# Transient conduction under departing bubbles: the Mikic–Rohsenow model

A bubble that leaves a heated wall takes the warm liquid around its foot with it. Saturated liquid flows in, touches the wall and is heated by conduction until the next bubble leaves. If each bubble of departure diameter $D$ renews the liquid over an area $\pi D^2$ at frequency $f$, sites of density $n$ carry the wall-averaged flux

$$q = 2\sqrt{\pi k_l\rho_l c_l f}\;D^2\,n\,(T_w-T_{sat}).$$

The problems below build this formula step by step and then apply it to a model evaporator.

**Conventions**

- $T_w$ is the wall temperature, $T_{sat}$ the saturation temperature, and $\Delta T=T_w-T_{sat}>0$ the superheat.
- $k_l$, $\rho_l$ and $c_l$ are the conductivity, density and specific heat of the liquid, all constant.
- $a_l=k_l/(\rho_l c_l)$ is the diffusivity and $e_l=\sqrt{k_l\rho_l c_l}$ the effusivity.
- $z$ is the distance from the wall into the liquid. A flux is positive when heat passes from the wall to the liquid.
- $n$ is the number of active sites per unit wall area.

**Premises**

1. Between two renewals the liquid is at rest, and heat moves along $z$ alone.
2. The liquid layer is treated as infinitely deep.
3. Each renewal replaces all the warm liquid over the influence area by liquid at $T_{sat}$.
4. The wall surface stays at $T_w$, and liquid touches it during the whole period $1/f$. Problems 3 and 6 relax these two points.
5. $q$ counts the heat conducted into the renewed liquid. Evaporation at the foot of the bubble and heat transfer outside the influence areas are separate contributions.

## Problem 1: Flux into fresh liquid

At $t=0$ liquid at $T_{sat}$ fills $z>0$ and touches a wall at $T_w$. Find the temperature field and the wall flux $q_1(t)$.

**Solution.** Write $T=T_{sat}+\Delta T\,\theta$. The heat equation and its conditions are

$$\frac{\partial\theta}{\partial t}=a_l\frac{\partial^2\theta}{\partial z^2},\qquad \theta(0,t)=1,\qquad \theta(z,0)=0,\qquad \theta(\infty,t)=0.$$

The problem contains no fixed length, so we try a function of the single variable $\eta=z/(2\sqrt{a_l t})$. The chain rule gives

$$\frac{\partial\theta}{\partial t}=-\frac{\eta}{2t}\,\theta'(\eta),\qquad \frac{\partial^2\theta}{\partial z^2}=\frac{\theta''(\eta)}{4a_l t}.$$

The heat equation becomes $\theta''=-2\eta\,\theta'$, so $\theta'=C\,\mathrm{e}^{-\eta^2}$. Since $\theta$ falls from 1 at $\eta=0$ to 0 at $\eta=\infty$,

$$C\int_0^\infty \mathrm{e}^{-\eta^2}d\eta=C\,\frac{\sqrt\pi}{2}=-1,\qquad C=-\frac{2}{\sqrt\pi}.$$

Integration gives $\theta=\operatorname{erfc}(\eta)$, which also meets the initial condition, because $\eta\to\infty$ as $t\to0$ at fixed $z>0$.

Fourier's law at the wall yields

$$q_1(t)=-k_l\,\Delta T\,\frac{\theta'(0)}{2\sqrt{a_l t}}=\frac{k_l\,\Delta T}{\sqrt{\pi a_l t}}=\frac{e_l\,\Delta T}{\sqrt{\pi t}}.$$

The last step uses $k_l/\sqrt{a_l}=\sqrt{k_l\rho_l c_l}$. The liquid enters the flux through its effusivity.

## Problem 2: Average over one period

The liquid is renewed at intervals $1/f$. Find the heat $Q$ taken up per unit area in one period and the time-averaged flux $\bar q$. Confirm $Q$ from the energy stored in the liquid.

**Solution.** The flux diverges at $t=0$, but its integral is finite:

$$Q=\int_0^{1/f}\frac{e_l\,\Delta T}{\sqrt{\pi t}}\,dt=\frac{2e_l\,\Delta T}{\sqrt{\pi f}}.$$

There are $f$ periods per unit time, so

$$\bar q=fQ=2e_l\,\Delta T\sqrt{\frac f\pi}.$$

For the energy check, integrate the excess enthalpy of the liquid at $t=1/f$:

$$\rho_l c_l\,\Delta T\int_0^\infty\operatorname{erfc}\!\left(\frac{z}{2\sqrt{a_l/f}}\right)dz
=\rho_l c_l\,\Delta T\cdot 2\sqrt{\frac{a_l}{f}}\cdot\frac{1}{\sqrt\pi}.$$

With $\rho_l c_l\sqrt{a_l}=e_l$ this equals $Q$. The heat that has left the wall sits in the warm layer, and the next bubble removes it.

Two consequences follow.

- The flux at the end of the period is $q_1(1/f)=e_l\,\Delta T\sqrt{f/\pi}$, which is half the average.
- The heat taken up by time $t$ grows as $\sqrt t$. Half of $Q$ therefore passes in the first quarter of the period.

The stored heat also defines an equivalent layer thickness $\delta$ through $Q=\rho_l c_l\,\Delta T\,\delta$:

$$\delta=2\sqrt{\frac{a_l}{\pi f}}.$$

A layer of thickness $\delta$ heated uniformly to $T_w$ would hold the same heat.

## Problem 3: Contact during part of the period

A growing bubble covers the wall during the last part of each period. Let liquid touch the wall from the renewal until the time $w/f$, with $0<w\le1$, and let no heat be conducted into liquid afterwards. Find the average flux.

**Solution.** The upper limit of the integral changes, while the averaging time remains $1/f$:

$$\bar q_w=f\int_0^{w/f}\frac{e_l\,\Delta T}{\sqrt{\pi t}}\,dt=2e_l\,\Delta T\sqrt{\frac{wf}{\pi}}=\sqrt w\;\bar q.$$

The loss is smaller than the lost time suggests, since $\sqrt w>w$ for $0<w<1$. The time removed lies at the end of the period, where the flux is lowest. A contact lasting a quarter of the period still delivers half of $\bar q$.

The plot below shows $\bar q_w/\bar q$ against the contact fraction $w$ at fixed superheat, frequency and liquid properties, together with a flux simply proportional to the contact time. The conduction curve lies above the straight line for all $0<w<1$ and is flattest near $w=1$, where shortening the contact costs least.

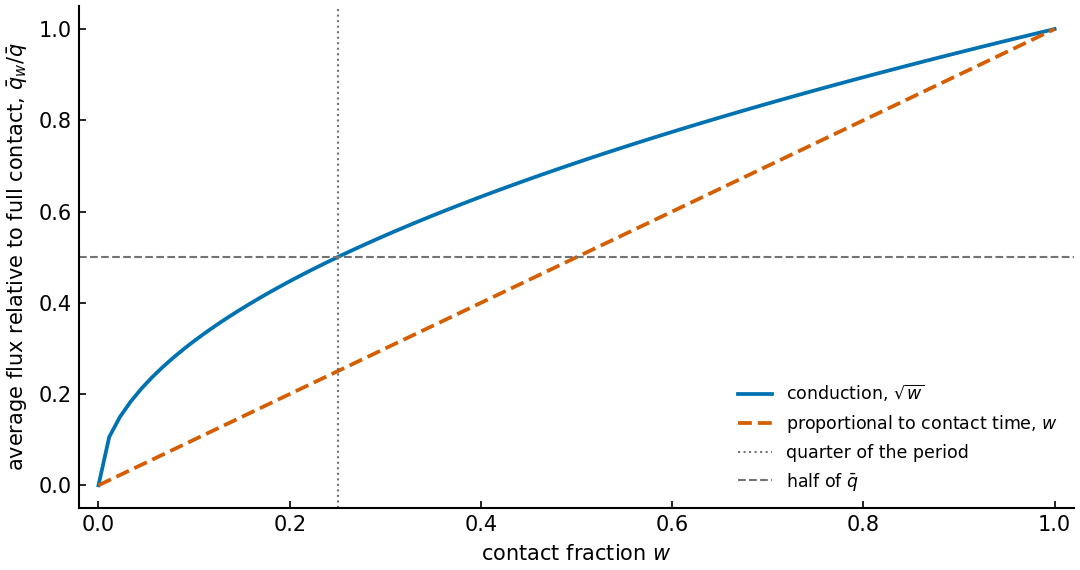

## Problem 4: Heat carried by one site

Take the influence area to be a disc of radius $D$ centred on the site, which is twice as wide as the departing bubble. Find the average power $P_1$ of one site for $w=1$.

**Solution.** The disc has the area $\pi D^2$. By the premises every point of it sees the same sequence of renewals, hence the same average flux:

$$P_1=\pi D^2\,\bar q=\pi D^2\cdot2\,\Delta T\sqrt{\frac{k_l\rho_l c_l f}{\pi}}
=2\sqrt{\pi k_l\rho_l c_l f}\;D^2\,\Delta T.$$

The factor $\pi$ from the area and the $1/\sqrt\pi$ from conduction combine to $\sqrt\pi$.

The area is a modelling choice that enters as a plain factor. If the projected area $\pi D^2/4$ of the bubble were used instead, $P_1$ would be four times smaller.

## Problem 5: Many sites, and how closely they can sit

(a) Find the wall-averaged flux for $n$ sites per unit area whose influence discs do not overlap.

(b) Find the largest flux that non-overlapping discs allow on a rectangular plate at given $f$ and $\Delta T$.

(c) Suppose $n$ grows as $\Delta T^m$ while $D$ and $f$ stay fixed. How does $q$ depend on $\Delta T$?

**Solution.** (a) A plate of area $A$ has $nA$ sites. Without overlap, each piece of wall belongs to one disc at most, and the powers add. Time averages add whatever the phases of the sites, so the bubbles need not leave together. Division by $A$ gives

$$\boxed{\,q=nP_1=2\sqrt{\pi k_l\rho_l c_l f}\;D^2\,n\,(T_w-T_{sat})\,}$$

Equivalently, $q=\phi\,\bar q$, where $\phi=\pi D^2n$ is the fraction of the wall covered by influence discs. If discs overlapped, the shared wall would be counted twice and would also be renewed by two sites, so the sum would no longer follow from Problem 4.

(b) Two discs of radius $D$ do not overlap if their centres are at least $2D$ apart. By Thue's theorem the densest packing of equal discs in the plane is hexagonal. Its unit cell has sides $2D$ at an angle of 60°, an area $2\sqrt3\,D^2$ and one site. Copies of a rectangular plate tile the plane, so the same bound holds for discs that lie inside the plate:

$$n\le\frac{1}{2\sqrt3\,D^2},\qquad \phi\le\frac{\pi}{2\sqrt3}.$$

Inserting the bound in the boxed formula gives

$$q\le q_{max}=e_l\,\Delta T\sqrt{\frac{\pi f}{3}}.$$

The diameter has cancelled. Smaller bubbles can sit closer together, but each carries less heat in the same proportion.

(c) The boxed formula contains one explicit factor $\Delta T$, and $n$ supplies $m$ more, so $q\propto\Delta T^{\,m+1}$. With fixed $n$, $D$ and $f$ the model is linear in the superheat. 

## Problem 6: A metal wall in place of a fixed surface temperature

Replace the fixed surface temperature by a metal half-space with conductivity $k_m$, density $\rho_m$, specific heat $c_m$ and effusivity $e_m=\sqrt{k_m\rho_m c_m}$. At the start of each contact the metal is uniformly at $T_w$. Contact is perfect, so temperature and flux are continuous at the interface. Find the surface temperature and the correction to $q$.

**Solution.** Try a constant surface temperature $T_i$ during the contact. The liquid then follows Problem 1 with $T_i-T_{sat}$ in place of $\Delta T$. The metal obeys the same equation on its own side, and its surface has dropped from $T_w$ to $T_i$. The flux leaving the metal must equal the flux entering the liquid:

$$\frac{e_m(T_w-T_i)}{\sqrt{\pi t}}=\frac{e_l(T_i-T_{sat})}{\sqrt{\pi t}}.$$

Both sides have the same time dependence, so a constant $T_i$ satisfies the condition at every $t>0$. With $\varepsilon=e_l/e_m$,

$$T_i-T_{sat}=\frac{\Delta T}{1+\varepsilon},\qquad T_w-T_i=\frac{\varepsilon\,\Delta T}{1+\varepsilon}.$$

The flux into the liquid is lower by the factor $1/(1+\varepsilon)$ at each instant, and therefore on average. Together with the partial contact of Problem 3,

$$q_{corr}=\frac{\sqrt w}{1+\varepsilon}\;q.$$

For $w=1$ and $\varepsilon\to0$ the boxed formula returns.

## Problem 7: R245fa on a copper evaporator plate

Treat an evaporator in which R245fa boils on a copper plate as a model system. The property values of both materials are assumed round numbers, so the results belong to this model. The plate is square, with nucleation sites at the centres of square cells.

| Quantity | Value | Status |
|---|---|---|
| liquid conductivity $k_l$ | 0.09 W/(m K) | assumed |
| liquid density $\rho_l$ | 1300 kg/m³ | assumed |
| liquid specific heat $c_l$ | 1300 J/(kg K) | assumed |
| metal conductivity $k_m$ | 400 W/(m K) | assumed |
| metal density $\rho_m$ | 9000 kg/m³ | assumed |
| metal specific heat $c_m$ | 400 J/(kg K) | assumed |
| contact fraction $w$ | 0.8 | assumed |
| superheat $\Delta T$ | 10 K | given |
| departure diameter $D$ | 0.8 mm | given |
| departure frequency $f$ | 60 s⁻¹ | given |
| site pitch $p$ | 2.2 mm | given |
| plate side | 44 mm | given |

(a) Check that the influence discs do not overlap, and find the covered fraction.

(b) Find $\delta$, $\bar q$, $P_1$, $q$ and the power of the plate for $w=1$ and a fixed surface temperature.

(c) Correct $q$ for partial contact and for the metal wall.

(d) Could a different arrangement of sites carry 4 W/cm² at the same superheat and frequency?

**Solution.** (a) Neighbouring sites are 2.2 mm apart, while the discs are $2D=$ 1.60 mm wide. They do not overlap, and since $D<p/2$ the outer discs also lie within the plate. The site density is $n=1/p^2=$ 20.7 cm⁻², and the covered fraction is $\phi=\pi D^2n=$ 0.415.

(b) The formulas of Problems 2, 4 and 5 give:

| Quantity | Formula | Value |
|---|---|---|
| equivalent layer thickness | $\delta=2\sqrt{a_l/(\pi f)}$ | 0.0336 mm |
| average flux within a disc | $\bar q=2e_l\,\Delta T\sqrt{f/\pi}$ | 3.41 W/cm² |
| power of one site | $P_1=\pi D^2\bar q$ | 0.0685 W |
| wall-averaged flux | $q=nP_1$ | 1.42 W/cm² |
| heat transfer coefficient | $q/\Delta T$ | 1420 W/(m² K) |

The plate holds 400 sites, which together carry 27.4 W.

(c) The effusivity ratio is $\varepsilon=$ 0.0103. During contact the metal surface lies $\varepsilon\,\Delta T/(1+\varepsilon)=$ 0.102 K below $T_w$. The wall factor $1/(1+\varepsilon)$ is 0.990, and the contact factor $\sqrt w$ is 0.894. In this model partial contact lowers the flux more than the metal wall does. The corrected flux is

$q_{corr}=$ 1.25 W/cm².

(d) The packing bound of Problem 5 is $q_{max}=$ 3.09 W/cm², which lies below the target. No arrangement of non-overlapping discs reaches it at this superheat and frequency, whatever the bubble diameter. The factors in (c) are below one and lower the flux further. At the same frequency the bound reaches the target when the superheat is

$\Delta T=$ 12.9 K.

This is a lower limit on the superheat needed: it assumes hexagonal packing, contact during the whole period and a fixed surface temperature.